# Unknown-thru calibration from reciprocity

**Student:** I have calibrated each port of my network analyser with a short, an open and a load. For the two-port step I have a lossy silicon line whose scattering parameters I don't know. How can an unknown object calibrate anything?

**Lecturer:** One complex number is missing after your one-port steps, and reciprocity gives its square. First the conventions. Phasors carry $e^{+j\omega t}$. At reference plane $i=1,2$ the wave $a_i$ enters the object under test and $b_i$ leaves it. With a real positive reference resistance $z_0$ and the current $i_i$ counted into the object,

$$v_i=\sqrt{z_0}\,(a_i+b_i),\qquad i_i=(a_i-b_i)/\sqrt{z_0}.$$

The scattering matrix is defined by $b=Sa$, and the transfer matrix by

$$\begin{pmatrix}b_1\\a_1\end{pmatrix}=T\begin{pmatrix}a_2\\b_2\end{pmatrix}.$$

For $S_{21}\neq0$, solve $b_2=S_{21}a_1+S_{22}a_2$ for $a_1$ and insert it into $b_1=S_{11}a_1+S_{12}a_2$:

$$T=\frac1{S_{21}}\begin{pmatrix}S_{12}S_{21}-S_{11}S_{22}&S_{11}\\-S_{22}&1\end{pmatrix}.$$

**Student:** My receivers don't sit at those planes. They read something else.

**Lecturer:** Mark the readings with hats. The premises about the instrument are these: it is linear, the two readings of one port depend on the two waves at that port's plane alone and are linearly independent functions of them, and these relations stay fixed during the whole procedure. Then an invertible matrix $X$ connects two readings with two waves:

$$\begin{pmatrix}\hat b_1\\\hat a_1\end{pmatrix}=X\begin{pmatrix}b_1\\a_1\end{pmatrix},\qquad X=x\,A,\qquad A=\begin{pmatrix}p_1&q_1\\r_1&1\end{pmatrix}.$$

I have pulled out the lower right element $x$, which is nonzero if $\hat a_1\neq0$ when a matched load is connected.

## What the one-port steps give

**Student:** So $X$ holds four numbers, and I have three standards.

**Lecturer:** A one-port calibration uses ratios. With a reflection $\Gamma=b_1/a_1$ at the plane, the measured ratio is

$$m=\frac{\hat b_1}{\hat a_1}=\frac{p_1\Gamma+q_1}{r_1\Gamma+1}.$$

The factor $x$ has cancelled. Take standards with $\Gamma=0$ (load), $+1$ (open) and $-1$ (short), and call the finite readings $m_L,m_O,m_S$. The load gives $q_1=m_L$. The other two give

$$p_1+q_1=m_O(1+r_1),\qquad -p_1+q_1=m_S(1-r_1).$$

Add them and solve for $r_1$, then return to the first:

$$r_1=\frac{2m_L-m_O-m_S}{m_O-m_S},\qquad p_1=m_O(1+r_1)-m_L.$$

**Student:** And if $m_O=m_S$?

**Lecturer:** Subtract the two readings: $m_O-m_S=2(p_1-q_1r_1)/(1-r_1^2)$. The bracket is $\det A$, which is nonzero because $X$ is invertible. So $A$ is known and $x$ is not.

**Student:** Port 2 should be the same, then.

**Lecturer:** The same formulas give $p_2,q_2,r_2$, but the order of the waves in $T$ is reversed at port 2. The one-port relation there is

$$\begin{pmatrix}\hat b_2\\\hat a_2\end{pmatrix}=y\begin{pmatrix}p_2&q_2\\r_2&1\end{pmatrix}\begin{pmatrix}b_2\\a_2\end{pmatrix}.$$

Swap both orders, so that rows and columns are exchanged, and invert:

$$\begin{pmatrix}a_2\\b_2\end{pmatrix}=\frac1y\begin{pmatrix}1&r_2\\q_2&p_2\end{pmatrix}^{-1}\begin{pmatrix}\hat a_2\\\hat b_2\end{pmatrix}=\frac{1}{y\det B}\,B\begin{pmatrix}\hat a_2\\\hat b_2\end{pmatrix},\qquad B=\begin{pmatrix}p_2&-r_2\\-q_2&1\end{pmatrix}.$$

Here $\det B=p_2-q_2r_2$. Chain the three relations:

$$\begin{pmatrix}\hat b_1\\\hat a_1\end{pmatrix}=T_m\begin{pmatrix}\hat a_2\\\hat b_2\end{pmatrix},\qquad T_m=k\,A\,T\,B,\qquad k=\frac{x}{y\det B}.$$

The unknown factors $x$ and $y$ have merged into one complex scalar $k$.

**Student:** My source switches between the ports, and the idle port isn't perfectly matched. Doesn't that spoil $T_m$?

**Lecturer:** Record all four readings in two drive states, the second marked with a prime, whose port-2 readings are linearly independent. Both states obey the same linear relation, so

$$T_m=\begin{pmatrix}\hat b_1&\hat b_1'\\\hat a_1&\hat a_1'\end{pmatrix}\begin{pmatrix}\hat a_2&\hat a_2'\\\hat b_2&\hat b_2'\end{pmatrix}^{-1}.$$

No termination enters this formula, so none has to be matched.

## What reciprocity adds

**Student:** Now the suspicious part. You want a property of a line I know nothing about.

**Lecturer:** You know that it is a passive piece of metal, oxide and silicon without magnetic bias. The premises are a linear, source-free object with symmetric material tensors and one mode at each port. The Lorentz reciprocity theorem then states, for two excitations, the second marked with a prime,

$$\sum_{i=1}^{2}(v_ii_i'-v_i'i_i)=0.$$

Insert the waves. The factors $\sqrt{z_0}$ cancel, and each term becomes

$$(a_i+b_i)(a_i'-b_i')-(a_i'+b_i')(a_i-b_i)=2(b_ia_i'-a_ib_i').$$

Choose $a=(1,0)$ and $a'=(0,1)$. Then $b_1'=S_{12}$ and $b_2=S_{21}$, and the sum reads $2(S_{21}-S_{12})=0$. Hence $S_{12}=S_{21}$.

**Student:** And the determinant?

**Lecturer:** From the explicit form of $T$,

$$\det T=\frac{S_{12}S_{21}-S_{11}S_{22}+S_{11}S_{22}}{S_{21}^2}=\frac{S_{12}}{S_{21}}=1.$$

**Student:** I object. My line loses power. A determinant of one looks like a conservation law.

**Lecturer:** Conservation of power would compare $|a_1|^2+|a_2|^2$ with $|b_1|^2+|b_2|^2$, which involves complex conjugates. The theorem above contains none. With or without loss, $S_{21}$ and $S_{12}$ are equal, so their ratio is one.

**Student:** Then $\det T_m$ should also be one.

**Lecturer:** That would require more of the instrument. Take determinants of $T_m=kATB$. A scalar factor in front of a $2\times2$ matrix enters squared, so

$$\det T_m=k^2\det A\,\det B\,\det T.$$

With $\det T=1$ this gives the central result:

$$\boxed{\,k=\pm\sqrt{\frac{\det T_m}{\det A\,\det B}}\,}$$

Nothing in this step asked the instrument to be reciprocal. Its receiver gains sit in $A$, $B$ and $k$.

## The sign

**Student:** Can't a cleverer use of reciprocity remove the sign?

**Lecturer:** Replace $k$ by $-k$ and $T$ by $-T$. The product $kATB$ doesn't change, and $\det(-T)=\det T$. In scattering terms, $S_{11}$ and $S_{22}$ stay while $S_{21}$ and $S_{12}$ both change sign. The second object is as reciprocal as the first and produces the same readings. Reciprocity can't separate them, so another fact is needed.

**Student:** A delay, I suppose.

**Lecturer:** A rough one. Define $M=A^{-1}T_mB^{-1}=kT$, which is known. Its lower right element is $M_{22}=k/S_{21}$. Let $k_0$ be either root. The candidate transmission is

$$s_0=\frac{k_0}{M_{22}}=\pm S_{21}.$$

Let $\tau_e$ be your estimate of the delay, so that the expected phase is $-\omega\tau_e$. Keep $k_0$ if

$$\operatorname{Re}\!\left(s_0\,e^{j\omega\tau_e}\right)>0,$$

and take $-k_0$ if this is negative.

**Student:** How rough may the estimate be?

**Lecturer:** Write $S_{21}=|S_{21}|e^{-j\omega\tau}$. For the true root, the real part is $|S_{21}|\cos\omega(\tau-\tau_e)$, and for the false root it is the negative of that. The rule picks the true root exactly when this cosine is positive. A sufficient condition is

$$|\tau-\tau_e|<\frac{1}{4f},\qquad \omega=2\pi f.$$

Adding a whole period to $\tau_e$ leaves the cosine unchanged, so the number of full turns need not be known.

## What the scalar does afterwards

**Student:** Suppose I next measure an amplifier, which isn't reciprocal. Does the calibration collapse?

**Lecturer:** The scalar $k=x/(y\det B)$ belongs to the instrument. Reciprocity was used for the thru, to find $k$. For any later object with $S_{21}\neq0$ form $M=A^{-1}T_mB^{-1}=kT$ again and read off

$$S_{11}=\frac{M_{12}}{M_{22}},\quad S_{22}=-\frac{M_{21}}{M_{22}},\quad S_{21}=\frac{k}{M_{22}},\quad S_{12}=\frac{\det M}{k\,M_{22}}.$$

The last one follows from $\det M=k^2S_{12}/S_{21}$.

**Student:** Then why not declare the thru to be a perfect matched delay and skip the square root?

**Lecturer:** Say you declare a transmission $S'$ while the thru has $S_{21}^{\rm thru}$. You would compute $k'=M_{22}^{\rm thru}S'=k\,S'/S_{21}^{\rm thru}$. By the formulas above, each later $S_{21}$ is multiplied by $S'/S_{21}^{\rm thru}$, and each later $S_{12}$ by the inverse. With $|S'|=1$, the loss of your thru becomes false forward gain and false reverse isolation.

## The silicon line

**Student:** Show me with my line: 2 mm on silicon at 67 GHz.

**Lecturer:** We need a model line whose answer we can check. Let it be uniform, with propagation constant $\gamma=\alpha+j\beta$, characteristic impedance $Z_c$ and length $\ell$. With $\zeta=Z_c/z_0$ and port 2 terminated in $z_0$, the line equations give

$$\frac{v_1}{v_2}=\cosh\gamma\ell+\zeta\sinh\gamma\ell,\qquad \frac{z_0i_1}{v_2}=\cosh\gamma\ell+\frac{\sinh\gamma\ell}{\zeta}.$$

Since $a_2=0$, we have $S_{21}=2v_2/(v_1+z_0i_1)$ and $S_{11}=(v_1-z_0i_1)/(v_1+z_0i_1)$. Therefore

$$S_{21}=\frac{2}{\Delta},\quad S_{11}=\frac{(\zeta-1/\zeta)\sinh\gamma\ell}{\Delta},\quad \Delta=2\cosh\gamma\ell+\left(\zeta+\frac1\zeta\right)\sinh\gamma\ell.$$

The line is symmetric end for end, so $S_{22}=S_{11}$ and $S_{12}=S_{21}$.

The assumed parameters are a phase index $n=\beta c/\omega$ of 2.70, an attenuation of 1.2 dB per mm, and $\zeta$ with real part 0.84 and imaginary part 0.02. Both $\operatorname{Re}(\gamma Z_c)$, the series resistance per length, and $\operatorname{Re}(\gamma/Z_c)$, the shunt conductance per length, are positive, so the model line is passive.

The instrument is a model too. Its assumed coefficients are:

| Coefficient | Real part | Imaginary part |
|---|---|---|
| $p_1$ | 0.75 | 0.45 |
| $q_1$ | 0.06 | 0.04 |
| $r_1$ | 0.05 | 0.09 |
| $p_2$ | 0.70 | 0.40 |
| $q_2$ | 0.08 | 0.03 |
| $r_2$ | 0.04 | 0.10 |
| $k$ | −0.62 | 0.35 |

**Student:** You've given me $k$. That's cheating.

**Lecturer:** Use it to generate readings, then hide the table. The user sees these numbers:

| Reading | Real part | Imaginary part |
|---|---|---|
| port 1, load | 0.0600 | 0.0400 |
| port 1, open | 0.8055 | 0.3976 |
| port 1, short | -0.6793 | -0.4959 |
| port 2, load | 0.0800 | 0.0300 |
| port 2, open | 0.7825 | 0.3382 |
| port 2, short | -0.5992 | -0.4478 |
| $T_{m,11}$ | -0.2758 | 0.2580 |
| $T_{m,12}$ | 0.0575 | 0.0369 |
| $T_{m,21}$ | -0.0308 | -0.0156 |
| $T_{m,22}$ | -0.6767 | -0.6441 |

**Student:** From the first six I get $A$ and $B$, and from the last four $\det T_m$.

**Lecturer:** Then the boxed formula gives:

| Result | Real part | Imaginary part |
|---|---|---|
| $\det A$ | 0.7506 | 0.4426 |
| $\det B$ | 0.6998 | 0.3908 |
| $\det T_m$ | 0.3540 | 0.0050 |
| $k^2$ | 0.2619 | -0.4340 |
| $k_0$, root with positive real part | 0.6200 | -0.3500 |
| $M_{22}$ | -0.6719 | -0.6710 |

**Student:** For the delay I'd take silicon's dielectric constant and be done.

**Lecturer:** Which fraction of the field is in silicon? For the estimate, treat the conductors as thin strips in the plane between air and silicon, each filling a half-space, with quasi-static, lossless fields. With air on both sides, mirror symmetry makes the normal electric field vanish in the gaps. The same potential therefore still solves the problem when one half is filled with silicon. The capacitance per length grows by $(1+\varepsilon_r)/2$, the inductance doesn't change, and

$$\tau_e=\frac{\ell}{c}\sqrt{\frac{1+\varepsilon_r}{2}}.$$

With the compiled static value $\varepsilon_r=$ 11.7 (Ioffe Institute, 300 K), $\tau_e$ is 16.81 ps. The permitted delay error $1/(4f)$ is 3.73 ps.

**Student:** And the verdict?

**Lecturer:** The candidate from $k_0$ differs from the expected phase by 151.1 degrees, more than a quarter turn. Its real part in the sign test is negative, so we reject it. The candidate from $-k_0$ differs by 28.9 degrees and passes. Hence $k$ has real part -0.6200 and imaginary part 0.3500, which is the hidden value.

**Student:** What would my bulk-silicon delay have done?

**Lecturer:** It is $\ell\sqrt{\varepsilon_r}/c$, or 22.82 ps. The true transmission then lies 116.0 degrees from the expected phase, beyond a quarter turn, and the rule would have chosen the false root.

The plot below shows the real part in the sign test for the true root against the estimated delay $\tau_e$, with the model line held at 2 mm and 67 GHz. It is positive at the half-space estimate but already negative at the bulk-silicon delay. The false root gives the same curve with opposite sign, so the rule changes its choice where the curve crosses zero.

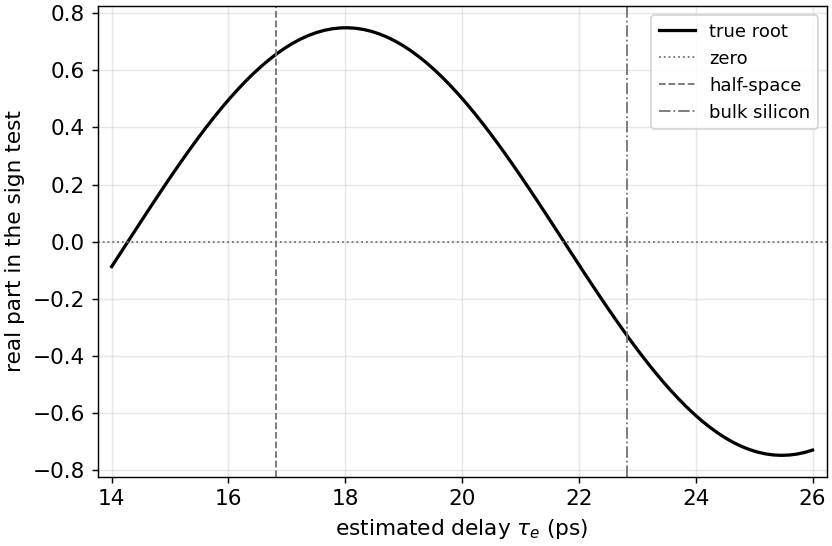

**Student:** So the estimate may be rough, but not that rough. What is the line itself?

**Lecturer:** With the correct $k$, its transmission $S_{21}=k/M_{22}$ has magnitude 0.7498 and phase -74.4 degrees, modulo full turns. That is a loss of 2.50 dB. Had you declared this thru a lossless matched delay, each later device would have shown 2.50 dB too much forward transmission and 2.50 dB too little reverse transmission. These values belong to the model line, and the square root recovered them without using its loss or its impedance.